# Absolute vapour pressure of a monatomic crystal and the chemical constant

The pressure of a vapour in equilibrium with its crystal follows, prefactor included, from two chemical potentials. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

**Equilibrium.** Crystal and vapour share the temperature $T$ and exchange atoms freely, so $\mu_g=\mu_s$, with both chemical potentials counted per atom.

**Vapour.** The vapour is an ideal gas of identical atoms of mass $m$ with classical translational motion. Each atom occupies its electronic ground level, which has degeneracy $g$; higher levels are left out.

**Crystal.** The crystal is pure and large, and it consists of the same atoms.

- Its entropy tends to zero as $T\to0$.
- Its chemical potential is taken at zero pressure, so its dependence on the vapour pressure is left out.
- Its molar heat capacity $C(T)$ at zero pressure falls at least as fast as some positive power of $T$ when $T\to0$.

**Nuclear spins.** Spin states are left uncounted in both phases. Independent spins with the same number of accessible states per atom would multiply both partition functions per atom by the same factor, which cancels in $\mu_g=\mu_s$.

**Energy zero.** An isolated atom at rest in its ground level has energy zero.

**Symbols.** $k$ is Boltzmann's constant, $N_A$ is Avogadro's constant and $R=N_Ak$. Frequencies $\nu$ are ordinary frequencies, so a quantum has energy $h\nu$. The molar heat of sublimation extrapolated to $T=0$ is $L_0$.

## 2. The chemical potential of the vapour

The partition function of one atom in a volume $V$ is

$$
Z_1=\frac{g}{h^3}\int d^3r\int d^3p\;e^{-p^2/2mkT}.
$$

The position integral gives $V$. The momentum integral is a product of three Gaussian integrals, each equal to $\sqrt{2\pi mkT}$. Hence

$$
Z_1=\frac{gV}{\lambda^3},\qquad \lambda=\frac{h}{\sqrt{2\pi mkT}} .
$$

For $N$ identical atoms in the classical regime, $Z_N=Z_1^N/N!$. With Stirling's leading form $\ln N!\simeq N\ln N-N$ for large $N$, the Helmholtz energy is

$$
F_g=-kT\ln Z_N=-NkT\left[\ln\frac{gV}{N\lambda^3}+1\right].
$$

**Predict.** Differentiate with respect to $N$ at fixed $T$ and $V$. What becomes of the $+1$ in the bracket?

**Step.** The logarithm contains $-\ln N$, whose derivative contributes $+kT$ after multiplication by $-NkT$. This cancels the $-kT$ that comes from the $+1$:

$$
\mu_g=\left(\frac{\partial F_g}{\partial N}\right)_{T,V}=kT\ln\frac{N\lambda^3}{gV}.
$$

The pressure is $P=-(\partial F_g/\partial V)_{T,N}=NkT/V$. Substituting $N/V=P/kT$ gives

$$
\boxed{\mu_g=kT\ln\frac{P\lambda^3}{g\,kT}}
$$

A larger $g$ lowers $\mu_g$ at given $P$ and $T$, because each atom has more states available.

The enthalpy per atom follows from the Gibbs–Helmholtz relation $h_g=-T^2\,[\partial(\mu_g/T)/\partial T]_P$. Since $\lambda^3\propto T^{-3/2}$, the temperature-dependent part of $\mu_g/T$ at fixed $P$ is $-\tfrac52k\ln T$. Therefore $h_g=\tfrac52kT$, which vanishes at $T=0$.

## 3. The chemical potential of the crystal from its heat capacity

Let $h_s$ and $s_s$ be the enthalpy and entropy per atom of the crystal, and let $h_0=h_s(0)$. For a pure substance $\mu_s=h_s-Ts_s$, and at constant pressure $d\mu_s/dT=-s_s$. Thus

$$
\frac{d}{dT}\left(\frac{\mu_s}{T}\right)
=-\frac{s_s}{T}-\frac{\mu_s}{T^2}
=-\frac{h_s}{T^2}.
$$

**Predict.** Integrating this equation from $T=0$ meets a term $h_0/T^2$. What should be subtracted first so that the integral converges?

**Step.** Subtract the constant $h_0$ from both $\mu_s$ and $h_s$:

$$
\frac{d}{dT}\left(\frac{\mu_s-h_0}{T}\right)=-\frac{h_s-h_0}{T^2},
\qquad
h_s(T)-h_0=\frac1{N_A}\int_0^T C(T'')\,dT''.
$$

The lower limit of the integration requires the value of

$$
\frac{\mu_s-h_0}{T}=\frac{h_s-h_0}{T}-s_s
$$

as $T\to0$. If $C$ is bounded by a constant times $T^a$ with $a>0$, then $h_s-h_0$ is bounded by a constant times $T^{a+1}$. The first term therefore vanishes. The second vanishes by the entropy premise. The same bound makes the integrand below at most of order $T'^{\,a-1}$, which is integrable at zero. Hence

$$
\mu_s=h_0-\frac{T}{N_A}\int_0^T\frac{dT'}{T'^2}\int_0^{T'}C(T'')\,dT''.
$$

At $T=0$ the gas enthalpy is zero, so removing one mole of atoms from the crystal requires $L_0=-N_Ah_0$. Define the dimensionless integral

$$
J(T)=\int_0^T\frac{dT'}{R\,T'^2}\int_0^{T'}C(T'')\,dT''.
$$

Then

$$
\frac{\mu_s}{kT}=-\frac{L_0}{RT}-J(T).
$$

## 4. Equality of the chemical potentials

Setting $\mu_g=\mu_s$ and exponentiating gives

$$
P=\frac{g\,kT}{\lambda^3}\,e^{\mu_s/kT}
=\frac{g(2\pi m)^{3/2}(kT)^{5/2}}{h^3}
\exp\left[-\frac{L_0}{RT}-J(T)\right].
$$

**Predict.** Take the logarithm. Which part of the result depends on neither the temperature nor any property of the crystal?

**Step.** Logarithms need dimensionless arguments, so introduce $P^\circ=1$ Pa and $T^\circ=1$ K. The result is

$$
\boxed{\ln\frac{P}{P^\circ}=-\frac{L_0}{RT}+\frac52\ln\frac{T}{T^\circ}
-\int_0^T\frac{dT'}{RT'^2}\int_0^{T'}C\,dT''+i}
$$

with the **chemical constant**

$$
\boxed{i=\ln\frac{g(2\pi m)^{3/2}k^{5/2}(T^\circ)^{5/2}}{h^3P^\circ}}
$$

If $P$ and $T$ denote numerical values in pascals and kelvins, this becomes the compact form with $\ln P$, $\ln T$ and $i=\ln[g(2\pi m)^{3/2}k^{5/2}/h^3]$ evaluated in SI units. The number $i$ belongs to these units: a larger reference pressure $P^\circ$ lowers it by the logarithm of the ratio.

**Predict.** Suppose the crystal retained an entropy $s_0$ per atom at $T=0$. Would its vapour pressure rise or fall?

**Step.** The lower limit in Section 3 would become $-s_0$ instead of zero. This adds $-s_0/k$ to $\mu_s/kT$, so $P$ would be multiplied by $e^{-s_0/k}$ and would fall for positive $s_0$. The entropy premise thus fixes the absolute prefactor.

## 5. The slope of the vapour-pressure curve

Differentiate the boxed result for $\ln P$:

$$
\frac{d\ln P}{dT}
=\frac{1}{RT^2}\left[L_0+\frac52RT-\int_0^T C\,dT''\right].
$$

The bracket is $N_A(h_g-h_s)$, the molar heat of sublimation $L(T)$. Therefore

$$
\frac{d\ln P}{dT}=\frac{L(T)}{RT^2},
$$

which is the Clausius–Clapeyron equation for an ideal vapour with the volume of the solid left out. The constant $i$ has disappeared on differentiation. Integrating the slope alone therefore leaves an undetermined constant, while equality of the chemical potentials supplies it.

## 6. A harmonic crystal

Now add a model for the crystal. Let $E$ be its static cohesive energy per atom: the energy needed to separate the atoms from their rest positions, with zero-point motion excluded. The crystal has a nondegenerate electronic ground state and $3N$ harmonic modes with frequencies $\nu_j$ that do not depend on volume. For large $N$, the six rigid-body motions of the whole crystal do not affect the result per atom.

With $x_j=h\nu_j/kT$, the partition function of one mode is a geometric series:

$$
z_j=\sum_{n=0}^{\infty}e^{-(n+1/2)x_j}
=\frac{e^{-x_j/2}}{1-e^{-x_j}}
=\frac{1}{2\sinh(x_j/2)}.
$$

Because the frequencies do not depend on volume, the pressure is zero at the volume that minimises the static energy. There the Gibbs and Helmholtz energies coincide, and $\mu_s=F_s/N$. Writing $\langle\cdots\rangle$ for the average over modes,

$$
\mu_s=-E+3kT\left\langle\ln\left(2\sinh\frac{x_j}{2}\right)\right\rangle .
$$

**Predict.** What is $L_0$ in this model: $N_AE$, or something smaller?

**Step.** As $T\to0$, each mode contributes its zero-point energy $h\nu_j/2$. Thus $h_0=-E+\tfrac32h\langle\nu_j\rangle$, and

$$
L_0=N_A\left(E-\frac32h\langle\nu_j\rangle\right).
$$

The zero-point energy reduces the heat of sublimation at $T=0$.

### Agreement with the heat-capacity formula

A mode has thermal energy $h\nu_j/(e^{h\nu_j/kT'}-1)$ above its zero-point energy. This is its contribution to the inner integral of its heat capacity. In the outer integral set $u=h\nu_j/kT'$, so that $du=-h\nu_j\,dT'/(kT'^2)$. Each mode then contributes

$$
\int_{x_j}^{\infty}\frac{du}{e^u-1}=-\ln(1-e^{-x_j}),
$$

and $J=-3\langle\ln(1-e^{-x_j})\rangle$. Combining this with $L_0$ gives

$$
-\frac{L_0}{RT}-J
=-\frac{E}{kT}+3\left\langle\frac{x_j}{2}+\ln(1-e^{-x_j})\right\rangle .
$$

The averaged expression equals $\ln[2\sinh(x_j/2)]$, so the two routes agree.

## 7. The classical limit

Let $h\nu_j\ll kT$ for every mode. The series for the hyperbolic sine gives

$$
\frac{\sinh(x/2)}{x/2}=1+\frac{x^2}{24}+O(x^4),
\qquad
\ln\left(2\sinh\frac x2\right)=\ln x+\frac{x^2}{24}+O(x^4).
$$

There is no term linear in $x$: the zero-point term $x/2$ cancels against the expansion of $\ln(1-e^{-x})$. The energy that remains in the classical formula is therefore $E$, rather than $L_0/N_A$.

**Predict.** After keeping $\ln x_j$, which average of the frequencies appears?

**Step.** Averaging logarithms produces the geometric mean $\nu$, defined by $\ln(\nu/\nu^\circ)=\langle\ln(\nu_j/\nu^\circ)\rangle$ for any reference frequency $\nu^\circ$. Thus

$$
\mu_s=-E+3kT\ln\frac{h\nu}{kT}.
$$

Insert this into the equilibrium condition:

$$
P=\frac{g(2\pi m)^{3/2}(kT)^{5/2}}{h^3}
\left(\frac{h\nu}{kT}\right)^3e^{-E/kT}.
$$

**Predict.** Which power of $h$ survives, and which power of $T$ stands before the exponential?

**Step.** The factors $h^3$ cancel, and $\tfrac52-3=-\tfrac12$. The classical result is

$$
\boxed{P=g(2\pi m)^{3/2}\nu^3(kT)^{-1/2}e^{-E/kT}}
$$

Its slope gives

$$
\frac{L}{N_A}=kT^2\frac{d\ln P}{dT}=E-\frac12kT.
$$

This equals $E+\tfrac52kT-3kT$: the gas enthalpy is $\tfrac52kT$, and the classical crystal has thermal energy $3kT$ per atom.

**Predict.** Could the same result be obtained by inserting $C=3R$ into $J$ all the way down to $T=0$?

**Step.** No. The inner integral would be $3RT'$, and the outer integral would become $\int_0^T3\,dT'/T'$, which diverges logarithmically. A constant heat capacity violates the low-temperature premise. The quantum modes make $J$ finite, and the high-temperature limit is taken afterwards.

## 8. Numerical illustration: a model crystal with the atomic mass of zinc

Take $T=$ 600 K, $g=$ 1 and $m=$ 65.38 amu. The crystal is a harmonic model with an assumed static cohesive energy $E=$ 1.3 eV per atom. Its modes form three equally numerous groups with assumed frequencies 3 × 10¹² s⁻¹, 4 × 10¹² s⁻¹ and 5 × 10¹² s⁻¹. The resulting pressures belong to this model.

**Predict.** Before computing the pressure, decide whether the classical formula will lie above or below the quantum harmonic one.

First evaluate the ingredients of the classical formula:

| Quantity | Value |
|---|---|
| Thermal energy $kT$ | 0.05170 eV |
| Thermal wavelength $\lambda$ | 0.00881 nm |
| Geometric mean frequency $\nu$ | 3.91 × 10¹² s⁻¹ |
| Ratio $h\nu/kT$ | 0.313 |
| Exponent $E/kT$ | 25.14 |
| Crystal chemical potential $\mu_s$ | −1.480 eV |
| Chemical constant $i$ (Pa, K) | 14.13 |

The classical vapour pressure is

$P=g(2\pi m)^{3/2}\nu^3(kT)^{-1/2}e^{-E/kT}=$ **4.47 Pa**.

For the heat-capacity formula, the zero-point correction gives $L_0=$ 123.0 kJ/mol, and the double integral gives $J=$ 3.950. With the same $i$, the quantum harmonic pressure is 4.53 Pa.

The quantum result is higher by 1.3 %. The sign follows from $\sinh y>y$ for $y>0$: the quantum modes raise $\mu_s$ above its classical value, and a higher $\mu_s$ requires a higher vapour pressure.

Replacing $\ln[2\sinh(x_j/2)]$ by $\ln x_j$, the step that led to the classical formula in Section 7, is tested here by plotting the ratio of the quantum harmonic pressure to the classical one against temperature, with the mode frequencies fixed at 3 × 10¹² s⁻¹, 4 × 10¹² s⁻¹ and 5 × 10¹² s⁻¹. The ratio approaches 1 on heating and rises steeply on cooling. Keeping the next term, $x_j^2/24$, in the logarithm reproduces the quantum result closely at high temperature but overshoots it at the cold end.

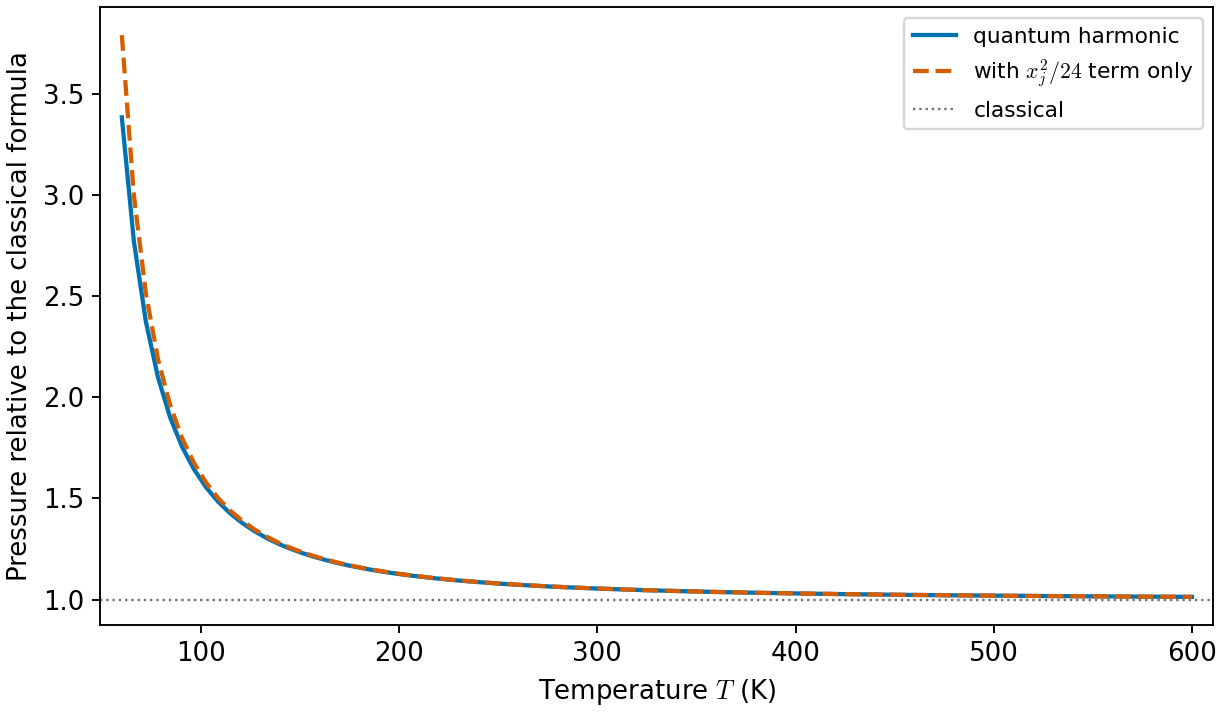

